Dear colleague,

The toughness you obtain from $G=c\,pV/(\pi a^2)$ with $c=1$ rests on the premise that the tension in the copper film keeps its residual value while the blister inflates. I drop that premise here, derive the first correction to $c$, and put it in a form that you can read from your own pressure-volume record.

**The law and its premises.** A film of thickness $h$ lies on a rigid substrate and is free over a circle of radius $a$, initially the rim of the etched port. A uniform pressure difference $p$ lifts it by $w(r)$. The volume $V$ lies between the film and its original plane, so the port itself does not count. The film is linearly elastic and isotropic in its plane, with Young's modulus $E$ and Poisson's ratio $\nu$. Strains and slopes are small, loading is quasi-static, and the debond front stays circular. Before loading, the film carries an equibiaxial tension $N_0=\sigma_0h$, a force per unit length. The toughness is the value of the energy release rate $G$ at which the front advances.

A flat film held at its rim carries $N_0$ whether or not it is bonded. The energy of the flat state is therefore independent of $a$, and I take it as zero. The potential energy $\Pi$ is the added elastic energy minus $pV$. In equilibrium $\partial\Pi/\partial p=-V$ at fixed radius, so

$$
-\Pi=W=\int_0^pV\,dp',\qquad G=\frac{1}{2\pi a}\left(\frac{\partial W}{\partial a}\right)_p. \tag{1}
$$

If $V\propto a^qp^j$, then $W=pV/(1+j)$ and

$$
G=c\,\frac{pV}{\pi a^2},\qquad c=\frac{q}{2(1+j)}. \tag{2}
$$

A linear clamped plate of bending stiffness $D$, free of residual stress, has $w=p(a^2-r^2)^2/(64D)$ and $V=\pi pa^6/(192D)$, which gives $c=3/2$. In an initially stress-free membrane of central height $w_0$, the tension scales as $Ehw_0^2/a^2$ and vertical balance makes it scale also as $pa^2/w_0$. Hence $V\propto a^2w_0\propto a^{10/3}p^{1/3}$ and $c=5/4$. A membrane at constant tension $N_0$ has $w=p(a^2-r^2)/(4N_0)$, so its volume and energy release rate are

$$
V_0=\frac{\pi pa^4}{8N_0},\qquad G_0=\frac{pV_0}{\pi a^2}=\frac{p^2a^2}{8N_0}, \tag{3}
$$

with $c=1$. From here on the film is a membrane, without bending stiffness, and $N_0>0$.

**Where constant tension enters.** Let $u(r)$ be the radial displacement, and let a prime on a function denote the derivative with respect to its argument. The strains added by inflation are $\varepsilon_r=u'+w'^2/2$ and $\varepsilon_\theta=u/r$. Hooke's law relates them to the radial and hoop tensions:

$$
Eh\,\varepsilon_r=(N_r-N_0)-\nu(N_\theta-N_0),\qquad Eh\,\varepsilon_\theta=(N_\theta-N_0)-\nu(N_r-N_0).
$$

Radial and vertical equilibrium require

$$
N_\theta=(rN_r)',\qquad N_rw'=-\frac{pr}{2}, \tag{4}
$$

and the bonded film imposes $u=w=0$ at $r=a$.

The assumption enters in the second of equations (4), where the paraboloid behind (3) follows from replacing $N_r$ by $N_0$. That replacement makes $V$ linear in $p$ and proportional to $a^4$, and so fixes both exponents in (2). But $u$ vanishes at the centre and at the rim, so

$$
\int_0^a\varepsilon_r\,dr=\frac12\int_0^aw'^2\,dr>0.
$$

An inflated film has stretched, and its tension has changed.

To follow the change, eliminate $u$ from the strains, which gives $(r\varepsilon_\theta)'-\varepsilon_r=-w'^2/2$. With Hooke's law and radial equilibrium this becomes $r(N_r+N_\theta)'=-Eh\,w'^2/2$. Now insert $w'$ from (4) and set $x=r^2/a^2$, $n(x)=N_r/N_0$ and $m=1/(1-\nu)$. The result is

$$
(xn)''=-\frac{\lambda}{n^2},\qquad 2m\,n'(1)+n(1)=1,\qquad \lambda=\frac{Eh\,p^2a^2}{32N_0^3}, \tag{5}
$$

with $n$ finite at the centre. The rim condition expresses $\varepsilon_\theta=0$. Integration by parts gives $V=-\pi\int_0^a r^2w'\,dr$, so

$$
V=V_0\,f(\lambda),\qquad f(\lambda)=2\int_0^1\frac{x\,dx}{n(x)}. \tag{6}
$$

At given $\nu$ the problem has the single parameter $\lambda$, and constant tension is the limit $\lambda\to0$, where $n=f=1$.

**The law without the assumption.** The volume is no longer a power of $p$, so we return to (1). Changing the integration variable from pressure to $\lambda$ gives

$$
W=\frac{2\pi a^2N_0^2}{Eh}\,\Phi(\lambda),\qquad \Phi(\lambda)=\int_0^\lambda f(t)\,dt.
$$

At fixed pressure $\lambda\propto a^2$, and differentiation yields $G=2N_0^2(\Phi+\lambda f)/(Eh)$. Since $pV/(\pi a^2)=4N_0^2\lambda f/(Eh)$, the coefficient is

$$
c=\frac12+\frac{\Phi}{2\lambda f}=\frac12+\frac{W}{pV}. \tag{7}
$$

No expansion in $\lambda$ has been made. Here $W$ is the area under your curve of $V$ against $p$, recorded before the front moves. A straight line has $W=pV/2$ and returns $c=1$. A cube-root curve has $W=3pV/4$ and returns $c=5/4$.

**The first correction.** Write $n=1+\lambda n_1+\lambda^2n_2+\dots$, keeping the second order to measure the error of the first. Equation (5) gives $(xn_1)''=-1$ and $(xn_2)''=2n_1$, each with the rim condition $2m\,n_i'(1)+n_i(1)=0$. The solutions that are finite at the centre are

$$
n_1=m+\frac{1-x}{2},\qquad n_2=-2m^2-\frac{4m}{3}-\frac13+\left(m+\frac12\right)x-\frac{x^2}{6}.
$$

To first order the radial tension rises everywhere, most at the centre. Expanding $1/n$ in (6) gives $f=1-k_1\lambda+k_2\lambda^2+\dots$, with

$$
k_1=2\int_0^1xn_1\,dx=m+\frac16=\frac{7-\nu}{6(1-\nu)},\qquad k_2=2\int_0^1x\,(n_1^2-n_2)\,dx=3k_1^2+\frac1{24}.
$$

Then $\Phi/\lambda=1-k_1\lambda/2+k_2\lambda^2/3+\dots$, and (7) becomes

$$
c=1+\frac{k_1}{4}\,\lambda-\left(\frac{3k_1^2}{4}+\frac1{72}\right)\lambda^2+O(\lambda^3). \tag{8}
$$

The first correction is positive, so at small $\lambda$ the choice $c=1$ underestimates the toughness. The second-order term is small beside the first when $3k_1\lambda\ll1$.

To see what controls the correction in a debonding test, use $G=cfG_0$ to write

$$
\lambda\,c(\lambda)f(\lambda)=\frac{EG}{4\sigma_0^2h}.
$$

Radius and pressure appear here through $\lambda$ alone. To first order $cf$ may be replaced by 1 in this relation, and (8) reads

$$
c\simeq1+\frac{G}{G_*},\qquad G_*=\frac{96(1-\nu)}{7-\nu}\,\frac{\sigma_0^2h}{E}. \tag{9}
$$

You cannot reduce the correction by etching a wider port. At a given toughness the wider blister debonds at a proportionally lower pressure and at the same $\lambda$. A thicker film or a higher residual stress does reduce it.

The size of the error also depends on which readings you use. Under constant tension, (3) allows three equivalent estimates of $G$: the value $G_0$ from the pressure, $G_{pV}=pV/(\pi a^2)$ from the product, and $G_V=8N_0V^2/(\pi^2a^6)$ from the volume. With stretching they become $G_0$, $fG_0$ and $f^2G_0$, and to first order

$$
\frac{G}{G_0}\simeq1-\frac34k_1\lambda,\qquad \frac{G}{G_{pV}}\simeq1+\frac14k_1\lambda,\qquad \frac{G}{G_V}\simeq1+\frac54k_1\lambda. \tag{10}
$$

In magnitude, the first-order error of the product form is one third of that of the pressure form and one fifth of that of the volume form.

**A check at the debond front.** We can also find $G$ from the state of the film at its rim. The potential energy is $\Pi=\int_0^a2\pi rL\,dr$, with

$$
L=N_0(\varepsilon_r+\varepsilon_\theta)+\frac{Eh}{2(1-\nu^2)}\left(\varepsilon_r^2+2\nu\varepsilon_r\varepsilon_\theta+\varepsilon_\theta^2\right)-pw.
$$

Moving an end point at which $u=w=0$ gives, by the calculus of variations, $G=u'\,\partial L/\partial u'+w'\,\partial L/\partial w'-L$ at $r=a$. There $\varepsilon_\theta=0$ and $N_r-N_0=Eh\,\varepsilon_r/(1-\nu^2)$, so

$$
G=\frac{N_rw'^2}{2}+\frac{(1-\nu^2)(N_r-N_0)^2}{2Eh},\qquad \frac{G}{G_0}=\frac1{n(1)}+\frac{(1-\nu^2)\,[n(1)-1]^2}{8\lambda}. \tag{11}
$$

With $n(1)\simeq1+m\lambda$, the first term of $G/G_0$ changes by $-m\lambda$ and the second adds $(1+\nu)m\lambda/8$. Their sum is $-(7-\nu)m\lambda/8=-3k_1\lambda/4$, in agreement with (10).

**The correction in measured quantities.** Let $C_0=\pi a^4/(8N_0)$ be the initial slope of $V$ against $p$, taken at the same radius as your debonding reading. The fraction by which the volume falls short of the initial tangent is

$$
\delta=1-\frac{V}{C_0p}=1-f=k_1\lambda-k_2\lambda^2+\dots
$$

Subtracting $\delta/4$ from (8) cancels the first-order term and the part of the second-order term that contains $k_1^2$:

$$
c=1+\frac{\delta}{4}-\frac{\lambda^2}{288}+O(\lambda^3). \tag{12}
$$

Thus $c\simeq1+\delta/4$ is the same first correction with a smaller second-order remainder, and you can evaluate it without knowing $E$, $\nu$, $h$ or $\sigma_0$. It also has the right opposite limit. As $N_0\to0$ at fixed pressure, $V$ stays finite while $C_0$ diverges, so $\delta\to1$ and $1+\delta/4\to5/4$.

**The size for a copper film.** As a model of your specimen I assume an elastic copper single crystal with its (111) plane parallel to the substrate, under an assumed residual stress of 200 MPa. I take a thickness of 1 µm and a port radius of 2 mm. The results below belong to this model.

The compiled room-temperature constants listed by Blaschke are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. Rotating the cubic compliance into the (111) plane gives an isotropic in-plane response under plane stress, with

$$
\frac{1-\nu}{E}=\frac{2}{3(C_{11}+2C_{12})}+\frac{1}{6C_{44}},\qquad \frac{1+\nu}{E}=\frac13\left(\frac1{C_{11}-C_{12}}+\frac1{C_{44}}\right).
$$

Hence $E$ = 131 GPa, $\nu$ = 0.500 and $k_1$ = 2.17. The scale in (9) is $G_*$ = 2.26 J/m².

To judge the two first-order forms, I also solve (5) without expanding in $\lambda$. Put $n=g(z)/B$, where $1/B$ is the central value of $n$, $z=Zx$ and $Z=\lambda B^3$. Then $(zg)''=-1/g^2$ with $g(0)=1$, and matching powers gives

$$
g=1-\frac z2-\frac{z^2}{6}-\frac{13z^3}{144}-\dots,
$$

which I carry through $z^8$. The rim condition becomes $B=g(Z)+2mZg'(Z)$, so $Z$ is the root of $Z=\lambda B(Z)^3$ with $B>0$. Equation (6) then supplies $f$, equation (11) supplies $G$, and $c=G/(fG_0)$. The table lists this full solution and the two approximations for four possible debonding pressures.

| $p$ (kPa) | $\lambda$ | $G$ (J/m²) | $\delta$ | $1+k_1\lambda/4$ | $1+\delta/4$ | $c$, full |
|---|---|---|---|---|---|---|
| 2 | 0.00817 | 0.00987 | 0.0168 | 1.0044 | 1.0042 | 1.0042 |
| 5 | 0.0510 | 0.0584 | 0.0848 | 1.0277 | 1.0212 | 1.0212 |
| 10 | 0.204 | 0.207 | 0.214 | 1.1106 | 1.0536 | 1.0535 |
| 20 | 0.817 | 0.666 | 0.394 | 1.4425 | 1.0984 | 1.0983 |

Across these rows the correction $c-1$ grows from 0.42% to 9.8%. The term linear in $\lambda$ overstates it in each row, by a factor of 1.05 in the first and 4.50 in the last. The form $1+\delta/4$ differs from the full coefficient by at most 6.2 × 10⁻⁵ in the four rows.

The plot below shows the correction $c-1$ and its two first-order forms against the debonding pressure, on logarithmic axes, for the same film with $\sigma_0$ = 200 MPa, $h$ = 1 µm and $a$ = 2 mm. The term $k_1\lambda/4$ grows as $p^2$ and follows the full solution only at the lowest pressures, whereas the full correction bends over and stays below the value $1/4$ of the stress-free membrane. The curve of $\delta/4$ cannot be told from the full solution on this scale.

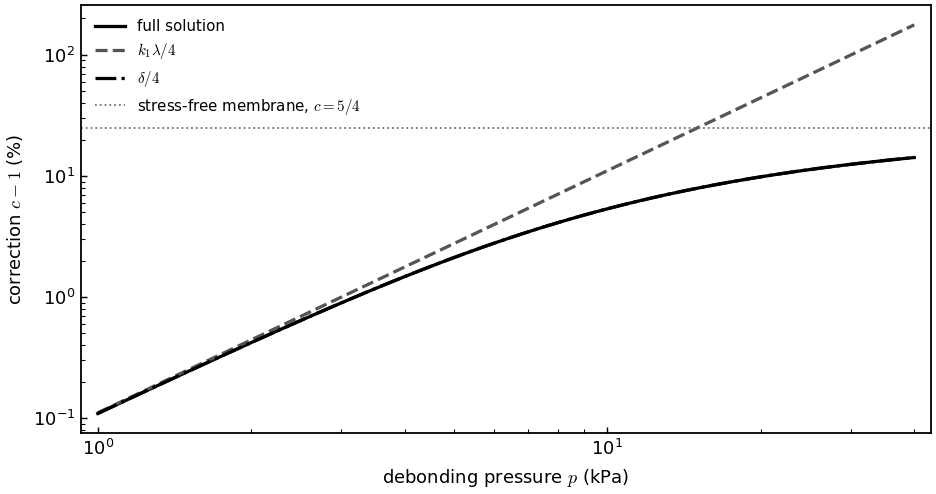

Suppose your front starts to move at 10 kPa. The model blister then holds 0.247 mm³ and has a rim slope of 0.040. Its central stress has risen from 200 MPa to 263 MPa, so the premise of linear elasticity must hold up to that stress. The pressure form gives 0.250 J/m², which is 21% too high, and the volume form gives 0.154 J/m², which is 25% too low. The product form with $c=1$ gives 0.196 J/m², low by 5.1%. Your record would show the volume lying 21.4% below the initial tangent. Multiplying the product form by $1+\delta/4$ then gives a toughness of 0.2070 J/m², against 0.2069 J/m² from the full solution.